# Minimum cooling rate that preserves metastable activation

A doped layer that leaves an anneal with more active dopant than it can hold stably loses part of that excess while it cools. For irreversible first-order deactivation with an Arrhenius rate, the loss along a linear cooling ramp reduces to a single integral. From it follow the slowest ramp that keeps a prescribed fraction of the excess, a simple design formula that lies on the safe side of this limit, and a bound on the difference between the two.

## Premises and notation

Temperatures in formulas are absolute, $k$ is Boltzmann's constant, and the cooling rate $b$ is counted as positive.

**Premise 1: a metastable excess.** The layer has a uniform temperature $T(t)$ and a uniform concentration of electrically active dopant,

$$N(t)=N_s+n(t).$$

The stable part $N_s$ is constant during cooling. The metastable excess $n$ has the value $n_0>0$ at time $t=0$.

**Premise 2: irreversible first-order loss.** Each dopant atom of the excess becomes inactive with a probability $r$ per unit time. This rate is independent of $n$ and of the thermal history, and no inactive atom is reactivated:

$$\frac{dn}{dt}=-r(T)\,n. \tag{1}$$

**Premise 3: an Arrhenius rate.** The rate is

$$r(T)=\nu\exp\left(-\frac{E}{kT}\right), \tag{2}$$

with a constant prefactor $\nu>0$ and a constant activation energy $E>0$.

**Premise 4: linear cooling.** The temperature falls from $T_0$ to a final value $T_f$, with $0<T_f<T_0$, according to

$$T(t)=T_0-bt,\qquad 0\le t\le t_f=\frac{T_0-T_f}{b}. \tag{3}$$

The retained fraction is $f=n(t_f)/n_0$, and the process target is $f\ge F$ for a chosen $F$ with $0<F<1$. Both fractions refer to the excess present at $T_0$. A specification $N(t_f)\ge N_{\mathrm{req}}$ on the whole active concentration, with $N_s<N_{\mathrm{req}}<N_s+n_0$, translates into $F=(N_{\mathrm{req}}-N_s)/n_0$.

## Step 1: Integrate the rate law

Dividing equation (1) by $n$ gives $d(\ln n)/dt=-r$. The right side is a known function of time, because the ramp fixes $T(t)$. Integration from $0$ to $t_f$ yields

$$f=e^{-\Lambda},\qquad \Lambda=\int_0^{t_f} r\big(T(t)\big)\,dt. \tag{4}$$

We call $\Lambda$ the loss exponent. It does not contain $n_0$, so the retained fraction is the same for a small excess and a large one.

The exponents of consecutive stages add, and their retained fractions therefore multiply. If the layer has already lost some excess above $T_0$, the fraction surviving the whole cooling process is the fraction that reached $T_0$ times the $f$ calculated here.

## Step 2: Change from time to temperature

On the ramp (3), $dt=-dT/b$. The start of the ramp corresponds to $T_0$ and its end to $T_f$. Exchanging the limits absorbs the minus sign:

$$\Lambda=\frac{1}{b}\int_{T_f}^{T_0} r(T)\,dT=\frac{\nu}{b}\int_{T_f}^{T_0}\exp\left(-\frac{E}{kT}\right)dT. \tag{5}$$

The remaining integral does not depend on $b$. Between fixed end temperatures the loss exponent is thus inversely proportional to the cooling rate. Doubling $b$ halves $\Lambda$ and replaces $f$ by $\sqrt{f}$.

## Step 3: Extract the temperature scale

Define the initial rate, the reduced activation energy and a temperature interval:

$$r_0=r(T_0),\qquad x_0=\frac{E}{kT_0},\qquad \theta=\frac{kT_0^2}{E}=\frac{T_0}{x_0}. \tag{6}$$

Equation (2) gives $d(\ln r)/dT=E/(kT^2)$, which equals $1/\theta$ at $T_0$. Hence $\theta$ is the temperature drop over which $\ln r$ would fall by one if it kept its initial slope.

As the new integration variable, take the amount by which $\ln r$ has actually fallen:

$$u=\frac{E}{kT}-\frac{E}{kT_0},\qquad r=r_0e^{-u}. \tag{7}$$

Solving for the temperature and differentiating gives

$$T=\frac{T_0}{1+u/x_0},\qquad dT=-\frac{\theta\,du}{(1+u/x_0)^2}.$$

The variable $u$ rises from zero at $T_0$ to

$$u_f=x_0\,\frac{T_0-T_f}{T_f}=\frac{T_0-T_f}{\theta}\,\frac{T_0}{T_f} \tag{8}$$

at the end of the ramp. Substituting into equation (5), and again exchanging the limits, we obtain

$$\Lambda=\frac{r_0\theta}{b}\,g,\qquad g=\int_0^{u_f}\frac{e^{-u}}{(1+u/x_0)^2}\,du. \tag{9}$$

No approximation has been made in passing from the premises to equation (9). The cooling rate and the prefactor $\nu$ appear in $r_0\theta/b$, and the pure number $g$ is fixed by $x_0$ and $u_f$.

To evaluate $g$, put $x=x_0+u$ and $x_f=E/(kT_f)$, so that $g=x_0^2e^{x_0}\int_{x_0}^{x_f}e^{-x}x^{-2}\,dx$. The exponential integral of order two is defined by $E_2(z)=\int_1^\infty e^{-zv}v^{-2}\,dv$. The substitution $x=zv$ shows that $\int_z^\infty e^{-x}x^{-2}\,dx=E_2(z)/z$. Taking the difference of two such integrals gives

$$g=x_0^2e^{x_0}\left[\frac{E_2(x_0)}{x_0}-\frac{E_2(x_f)}{x_f}\right]. \tag{10}$$

## Step 4: Bound the factor g

Write the weight in equation (9) as $w(u)=(1+u/x_0)^{-2}$. It is positive, starts at one and decreases with $u$.

**Upper bound.** Since $w<1$ for $u>0$,

$$g<\int_0^{u_f}e^{-u}\,du=1-e^{-u_f}<1.$$

**Lower bound.** For any $z>0$,

$$(1-2z)(1+z)^2=1-3z^2-2z^3<1.$$

Dividing by $(1+z)^2$ and setting $z=u/x_0$ gives $w(u)>1-2u/x_0$. Now write $g$ as the integral from zero to infinity minus the tail beyond $u_f$. The first part satisfies

$$\int_0^\infty e^{-u}w\,du>\int_0^\infty e^{-u}\left(1-\frac{2u}{x_0}\right)du=1-\frac{2}{x_0},$$

because the integrals of $e^{-u}$ and of $ue^{-u}$ over this range both equal one. The tail is smaller than $e^{-u_f}$, again because $w<1$. Together the bounds read

$$1-\varepsilon<g<1,\qquad \varepsilon=\frac{2kT_0}{E}+e^{-u_f}. \tag{11}$$

The factor $g$ therefore approaches one when two conditions hold together. The first is $E\gg kT_0$. The second is $u_f\gg1$, which says that the rate at the end of the ramp is far below its initial value. By equation (8), $u_f$ exceeds $(T_0-T_f)/\theta$, so a ramp that spans many intervals $\theta$ meets the second condition.

Under these two conditions we may set $g=1$ in equation (9), and the retained fraction becomes

$$f\approx f_a=\exp\left[-\frac{r(T_0)\,kT_0^2}{E\,b}\right]. \tag{12}$$

The full result is $f=f_a^{\,g}$. Because $0<f_a<1$, the bounds (11) imply

$$f_a<f<f_a^{\,1-\varepsilon}.$$

Equation (12) thus underestimates the retained fraction, and its exponent exceeds $\Lambda$ by less than a fraction $\varepsilon$ of its own value.

## Step 5: Solve for the cooling rate

The logarithm is an increasing function, so the target $e^{-\Lambda}\ge F$ is equivalent to $\Lambda\le\ln(1/F)$. Insert equation (9) and multiply by the positive quantity $b/\ln(1/F)$. The necessary and sufficient condition is

$$b\ge b_{\min}=g\,b_*, \tag{13}$$

where

$$\boxed{\,b_*=\frac{r(T_0)\,kT_0^2}{E\,\ln(1/F)}\,} \tag{14}$$

is the design rate. From the bounds (11),

$$(1-\varepsilon)\,b_*<b_{\min}<b_*. \tag{15}$$

A ramp with $b\ge b_*$ meets the target for any positive $E$ and any final temperature allowed by Premise 4. A ramp with $b\le(1-\varepsilon)b_*$ misses it. Between these two rates, equations (10) and (13) decide. For $E\gg kT_0$ and $u_f\gg1$ the relative width $\varepsilon$ of this interval tends to zero, and $b_*$ becomes the minimum cooling rate itself.

## Consequences for process design

### An equivalent isothermal hold

By equation (4), a hold of duration $t$ at $T_0$ has the loss exponent $r_0t$. Comparison with equation (9) shows that the whole ramp deactivates as much dopant as a hold of duration

$$t_{\mathrm{eq}}=\frac{g\,\theta}{b}.$$

The longest hold at $T_0$ that meets the target is $t_F=\ln(1/F)/r_0$, so equation (14) can be written as

$$b_*=\frac{\theta}{t_F}. \tag{16}$$

In words, it suffices to lower the temperature by $\theta$ within the time that a hold at $T_0$ would need to use up the allowed loss.

### Where on the ramp the loss occurs

Consider the temperature $T_m=T_0-m\theta$, with $m>0$ and $T_m>T_f$. Equation (7) assigns it the value $u_m=mT_0/T_m$, which exceeds $m$. Shifting the variable by $u=u_m+v$, and using the fact that $w$ is positive and decreasing, gives

$$\int_{u_m}^{u_f}e^{-u}w(u)\,du=e^{-u_m}\int_0^{u_f-u_m}e^{-v}w(u_m+v)\,dv<e^{-m}g. \tag{17}$$

Less than a fraction $e^{-m}$ of the loss exponent is therefore accumulated below $T_m$. With $m=3$, the first $3\theta$ of cooling accounts for more than 95 % of $\Lambda$.

### Cooling curves that are not straight

Equation (4) does not use Premise 4. For any steadily falling temperature, the change of variable in Step 2 gives $\Lambda=\int_{T_f}^{T_0} r\,dT/|dT/dt|$. Suppose the instantaneous cooling rate is at least $b_1$ above $T_m$ and at least $b_2$ below it. Equations (9) and (17), together with $g<1$, bound the two parts of the integral:

$$\Lambda<r_0\theta\left(\frac{1}{b_1}+\frac{e^{-m}}{b_2}\right). \tag{18}$$

The target is met whenever the right side does not exceed $\ln(1/F)$. The later part of the cooling curve enters with the weight $e^{-m}$, so it may be slower than the first part by a factor $e^m$ before the two terms become equal.

### Sensitivity to the starting temperature

At fixed $\nu$, $E$ and $F$, the logarithmic derivative of equation (14) is

$$\frac{d\ln b_*}{dT_0}=\frac{E}{kT_0^2}+\frac{2}{T_0}=\frac{1}{\theta}\left(1+\frac{2}{x_0}\right). \tag{19}$$

It is positive, so a higher starting temperature demands a faster ramp. A cooling-rate specification must therefore name the temperature from which the retained fraction is counted.

## Numerical illustration: phosphorus in germanium

Take a model of a phosphorus-doped germanium layer that obeys Premises 1 to 4. After a flash anneal it cools through 500 °C, so that $T_0$ = 773.15 K, and continues linearly to 25 °C. The target is to keep a fraction $F$ = 0.95 of the excess present at $T_0$.

The model has four assumed parameters:

- an activation energy $E$ = 2.0 eV;
- a prefactor $\nu$ = 1.0 × 10¹³ s⁻¹;
- an active concentration $N(0)$ = 1.0 × 10²⁰ cm⁻³ at $T_0$;
- a stable level $N_s$ = 2.0 × 10¹⁹ cm⁻³.

The results below belong to this model and are not measured properties of phosphorus in germanium. In terms of concentration, the target is $N_{\mathrm{req}}$ = 9.6 × 10¹⁹ cm⁻³.

**Scales.** Equations (2) and (6) give $x_0$ = 30.0, $r_0$ = 0.918 s⁻¹ and $\theta$ = 25.8 K. The allowed loss exponent is $\ln(1/F)$ = 0.0513, which a hold at $T_0$ would use up in $t_F$ = 55.9 ms.

**Design rate.** Equation (14), or equivalently equation (16), gives $b_*$ = 461 K/s.

**Bounds and minimum rate.** Equation (8) gives $u_f$ = 47.8, so $\varepsilon$ = 0.0666. By equation (15), the minimum rate lies between 430 and 461 K/s. Equation (10) gives $g$ = 0.939, and hence $b_{\min}$ = 433 K/s. The design rate exceeds the minimum by 6.5 %.

**Retention at different rates.** The table compares the simple formula (12) with the full result from equations (4) and (9). The final active concentration is $N_s+fn_0$.

| Cooling rate (K/s) | $f_a$ | $f$ | Final active concentration (cm⁻³) | Target |
|---|---|---|---|---|
| 10 | 0.094 | 0.108 | 2.87 × 10¹⁹ | missed |
| 100 | 0.789 | 0.801 | 8.41 × 10¹⁹ | missed |
| 461 (design rate) | 0.950 | 0.953 | 9.62 × 10¹⁹ | met |
| 1000 | 0.977 | 0.978 | 9.82 × 10¹⁹ | met |

At the design rate the ramp lasts 1.03 s and causes the same loss as a hold of 52.5 ms at $T_0$. The first $3\theta$ of cooling, down to 423 °C, contributes 97.1 % of the loss exponent.

The retained fraction $f$ is plotted against the cooling rate, together with the simple formula $f_a$ of equation (12), for the model layer cooled from 500 °C to 25 °C with $E$ = 2.0 eV and $\nu$ = 1.0 × 10¹³ s⁻¹. The curve for $f_a$ lies slightly below the full result at every rate, so it errs on the safe side. Half of the excess survives at 32 K/s, but $f$ approaches one slowly and reaches the target $F$ = 0.95 only at $b_{\min}$ = 433 K/s.

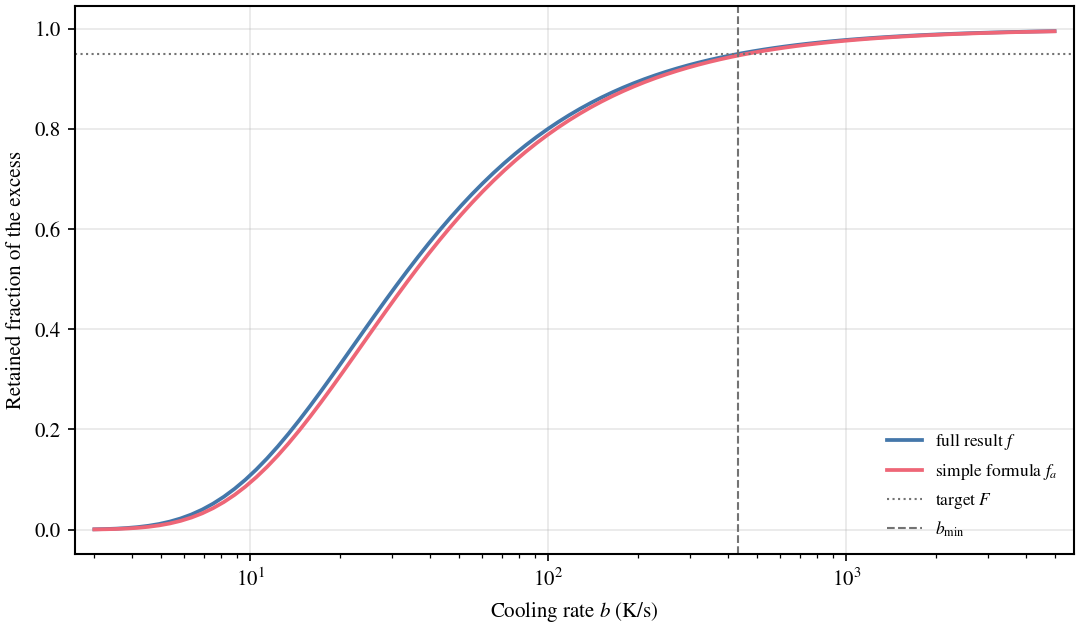

If the same fraction had to be kept from 550 °C instead, equation (14) would give 3240 K/s, higher by a factor of 7.0. Counted from 500 °C, the model layer keeps at least 95 % of its metastable excess for linear cooling at $b_{\min}$ = 433 K/s or faster, and the design rate of 461 K/s keeps 95.3 %.